# Springback of a fully plastic wire bend: solution key

## Question

A straight round wire of radius $r$ is bent by a pure moment to the curvature $\kappa$, and the moment is then removed. Its material has Young's modulus $E$ along the wire axis and yield stress $Y$. The premises are:

1. **Kinematics.** Plane sections stay plane and the section stays a circle of radius $r$. A fibre at height $y$ above the centre line has the axial strain $\varepsilon=\kappa y$ while the moment is raised.
2. **Stress state.** Each fibre carries axial stress $\sigma$ alone.
3. **Material.** The wire is elastic and ideally plastic: $\sigma=E\varepsilon$ until $|\sigma|=Y$, after which the stress stays at $\pm Y$ as straining continues. When straining reverses, the stress changes with slope $E$ until it reaches the opposite limit.
4. **Initial state and load.** The wire starts free of stress. The axial force is zero throughout, and $\kappa$ rises steadily before the release.

Sign convention: $y$ points away from the centre of curvature, tension is positive, and a positive moment $M=\int\sigma y\,dA$ raises $\kappa$.

(a) Find the bending moment at curvature $\kappa$ beyond first yield. (5 marks)

(b) Find its fully plastic limit and bound the error made by using this limit. (4 marks)

(c) Find the curvature lost on release. (4 marks)

(d) Show that no fibre yields again during the release. (3 marks)

(e) Express $E$ through the cubic elastic constants for a wire whose grains all have [111] along the axis. (3 marks)

(f) Evaluate the springback of a kink in a gold wire of 25 µm diameter. (3 marks)

## Solution

### (a) Moment beyond first yield

The strain $\kappa y$ is largest in magnitude at $y=\pm r$. Yield therefore starts there, at the curvature

$$\kappa_Y=\frac{Y}{Er}.$$

For $\kappa>\kappa_Y$ the fibres with $|y|<c$ are still elastic, where $E\kappa c=Y$, so that

$$c=\frac{Y}{E\kappa}<r .$$

Since each fibre has been strained in one direction, its stress is

$$\sigma(y)=\begin{cases} Yy/c, & |y|\le c,\\ Y\,\mathrm{sign}(y), & c\le |y|\le r.\end{cases}$$

This stress is odd in $y$ and the section is symmetric about $y=0$. Hence $\int\sigma\,dA=0$, as premise 4 demands.

At height $y$ the section has the width $2\sqrt{r^2-y^2}$. The two halves contribute equally to the moment, which gives

$$M=4\int_0^r\sigma(y)\,y\sqrt{r^2-y^2}\,dy .$$

Put $u=y/r$ and $s=c/r=\kappa_Y/\kappa$. Then

$$\frac{M}{Yr^3}=\frac4s\int_0^s u^2\sqrt{1-u^2}\,du+4\int_s^1u\sqrt{1-u^2}\,du .$$

The first integral follows from the antiderivative

$$\int u^2\sqrt{1-u^2}\,du=\frac18\left[\arcsin u-u(1-2u^2)\sqrt{1-u^2}\right].$$

To confirm it, differentiate the bracket and put everything over $\sqrt{1-u^2}$. The numerator is

$$1-(1-6u^2)(1-u^2)+u^2(1-2u^2)=8u^2(1-u^2),$$

and division by $8\sqrt{1-u^2}$ returns the integrand. The antiderivative vanishes at $u=0$.

The second integral is elementary, because $-\tfrac13(1-u^2)^{3/2}$ has the derivative $u\sqrt{1-u^2}$:

$$\int_s^1u\sqrt{1-u^2}\,du=\frac13(1-s^2)^{3/2}.$$

Adding the two parts gives

$$\frac{M}{Yr^3}=\frac{\arcsin s}{2s}-\frac{1-2s^2}{2}\sqrt{1-s^2}+\frac43(1-s^2)\sqrt{1-s^2}.$$

Collecting the factors of $\sqrt{1-s^2}$ leaves

$$\boxed{M=Yr^3\left[\frac{\arcsin s}{2s}+\left(\frac56-\frac{s^2}{3}\right)\sqrt{1-s^2}\right],\qquad s=\frac{Y}{E\kappa r}.}$$

At $s=1$ the bracket is $\pi/4$, which gives the moment at first yield, $M_Y=\pi Yr^3/4$.

### (b) Fully plastic limit

Far into the plastic range means $\kappa\gg\kappa_Y$, or $s\to0$. Since $\arcsin s/s\to1$, the bracket tends to $\tfrac12+\tfrac56=\tfrac43$. The fully plastic moment is therefore

$$\boxed{M_p=\frac43\,Yr^3 .}$$

The same value follows directly from a stress $\pm Y$ over the two halves of the section:

$$M_p=4Y\int_0^r y\sqrt{r^2-y^2}\,dy=\frac43Yr^3 .$$

At finite $\kappa$ the difference between $M_p$ and $M$ comes from the elastic core, where the stress is $Yy/c$ instead of $Y$:

$$M_p-M=4Y\int_0^c\left(1-\frac yc\right)y\sqrt{r^2-y^2}\,dy .$$

The integrand is not negative, so $M\le M_p$. Replacing $\sqrt{r^2-y^2}$ by its upper bound $r$ yields

$$M_p-M\le4Yr\left(\frac{c^2}{2}-\frac{c^2}{3}\right)=\frac23Yrc^2 .$$

Division by $M_p$ gives the error bound

$$0\le1-\frac{M}{M_p}\le\frac{c^2}{2r^2}=\frac12\left(\frac{Y}{E\kappa r}\right)^2 .$$

The relative error thus falls at least as fast as the inverse square of the applied curvature.

### (c) Curvature lost on release

Let the curvature fall from $\kappa$ to $\kappa-\delta$. Take the response to be elastic for now; part (d) proves that it is. Plane sections allow the strain change $e_0-\delta y$, where $e_0$ is a possible change of length of the centre line. The stress change is

$$\Delta\sigma=E(e_0-\delta y).$$

The axial force stays zero. Since $\int y\,dA=0$, this requires $Ee_0\pi r^2=0$, so $e_0=0$.

The moment change is then

$$\Delta M=\int\Delta\sigma\,y\,dA=-EI\delta,\qquad I=\int y^2\,dA .$$

With $y=r\sin t$, the second moment of area is

$$I=4\int_0^r y^2\sqrt{r^2-y^2}\,dy=4r^4\int_0^{\pi/2}\sin^2t\cos^2t\,dt=r^4\int_0^{\pi/2}\sin^2 2t\,dt=\frac{\pi r^4}{4}.$$

Complete release means $M+\Delta M=0$, and hence

$$\delta=\frac{M}{EI}=\frac{4M}{\pi Er^4}.$$

In the fully plastic limit $M=M_p$, so the lost curvature $\Delta\kappa$ is

$$\Delta\kappa=\frac{4}{\pi Er^4}\cdot\frac43Yr^3,$$

$$\boxed{\Delta\kappa=\frac{16\,Y}{3\pi E r}.}$$

Three consequences follow.

- In this limit the lost curvature does not depend on the applied curvature, because $M_p$ does not.
- In units of the first-yield curvature, $\Delta\kappa=\dfrac{16}{3\pi}\kappa_Y$. The factor is $M_p/M_Y=$ 1.698.
- At finite $\kappa$ the loss is $\delta=\Delta\kappa\,M/M_p$. By the bound in part (b), the boxed formula exceeds $\delta$ by at most the fraction $c^2/(2r^2)$ of $\Delta\kappa$.

How quickly does the lost curvature approach its fully plastic limit as the wire is bent further? The plot shows $\delta$ against the applied curvature $\kappa$ from first yield onward, both in units of $\kappa_Y$, so that one curve serves for all $r$, $E$ and $Y$. The loss reaches 88 % of $\Delta\kappa$ at $\kappa=2\kappa_Y$ and then levels off towards the limit.

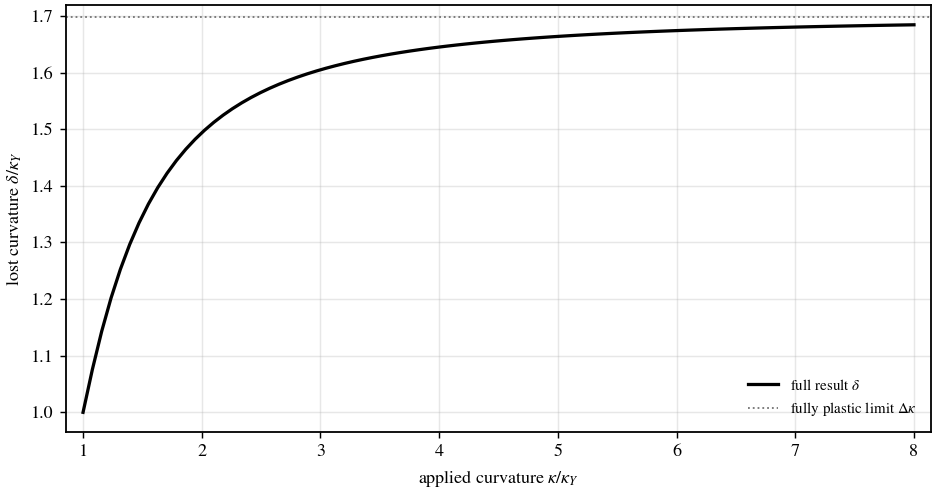

### (d) No renewed yielding

It suffices to treat $0\le y\le r$, because the stress is odd in $y$. After the release the residual stress is $\sigma_{\rm res}=\sigma-E\delta y$.

**Outer zone, $c\le y\le r$.** Here $\sigma_{\rm res}=Y-E\delta y\le Y$. From $M\le M_p$ follows $\delta\le\Delta\kappa$, so

$$\sigma_{\rm res}\ge Y-E\,\Delta\kappa\,r=Y\left(1-\frac{16}{3\pi}\right)>-Y,$$

where the last step holds because $16/(3\pi)<2$.

**Core, $0\le y\le c$.** Here $\sigma_{\rm res}=E(\kappa-\delta)y$. During loading $\sigma\le E\kappa y$ at every positive $y$, so $M\le EI\kappa$ and $\delta\le\kappa$. Therefore

$$0\le\sigma_{\rm res}\le E\kappa c=Y .$$

**During the release.** As the curvature falls from $\kappa$ to $\kappa-\delta$, the stress in each fibre moves linearly between its loaded and residual values. Both lie in $[-Y,Y]$, so all intermediate values do too. The elastic response assumed in part (c) is thereby justified.

In the fully plastic limit the residual stress at the outer surface is −0.698 $Y$. The side that was stretched during bending thus ends in compression at its surface.

### (e) Modulus of a [111] wire

Let the axial stress $\sigma$ act along $\mathbf n=(1,1,1)/\sqrt3$, written in the cube axes of a grain. The stress tensor $\sigma n_in_j$ then has all nine components equal to $\sigma/3$.

By cubic symmetry the three normal strains have a common value $e$, with

$$(C_{11}+2C_{12})\,e=\frac{\sigma}{3}.$$

The tensor shear strains have a common value $g$. The engineering shear strain is $2g$, so

$$2C_{44}\,g=\frac{\sigma}{3}.$$

The strain along the wire is the sum of three normal and six shear terms, each weighted by $\tfrac13$:

$$\varepsilon=\sum_{ij}n_i\varepsilon_{ij}n_j=e+2g=\frac{\sigma}{3}\left(\frac{1}{C_{11}+2C_{12}}+\frac1{C_{44}}\right).$$

Since $\varepsilon=\sigma/E$,

$$\boxed{E=\frac{3C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+C_{44}} .}$$

The strain tensor can be written as $(e-g)\delta_{ij}+3g\,n_in_j$, with $\delta_{ij}$ the unit tensor. It is unchanged by a rotation about $\mathbf n$. Grains that share the [111] axis but are turned about it therefore strain alike under the same axial stress, and one value of $E$ serves the whole section.

### (f) Kink in a gold wire

**Data.** The wire diameter is 25 µm, so $r=$ 12.5 µm. The compiled room-temperature constants of gold listed by Blaschke are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa.

**Assumed model parameters.** All grains have [111] along the axis. The yield stress is $Y=$ 200 MPa. While the moment acts, the kink has a uniform centre-line radius $R_b=$ 200 µm and turns the wire through an angle $\theta=$ 45°. The results below are those of this model wire.

**Modulus.** Part (e) gives $E=$ 117 GPa.

**Check of the plastic limit.** The applied curvature is $\kappa=1/R_b=$ 5 mm⁻¹, and first yield occurs at $\kappa_Y=$ 0.137 mm⁻¹. The elastic core has the half-height $c=$ 0.343 µm. The boxed formula for $\Delta\kappa$ is therefore too large by at most 0.038 % of its value.

**Springback.** The fully plastic moment is $M_p=$ 0.521 N µm, and the curvature lost on its release is

$\Delta\kappa=\dfrac{16Y}{3\pi Er}=$ **0.233 mm⁻¹**.

The remaining curvature is $\kappa-\Delta\kappa=$ 4.77 mm⁻¹, so the centre-line radius grows from 200 µm to 210 µm.

The centre line keeps its length $R_b\theta$ because $e_0=0$. The kink therefore opens by

$$\Delta\theta=R_b\theta\,\Delta\kappa=\theta\,\frac{\Delta\kappa}{\kappa},$$

which is 2.10°. The kink retains an angle of 42.9° after release.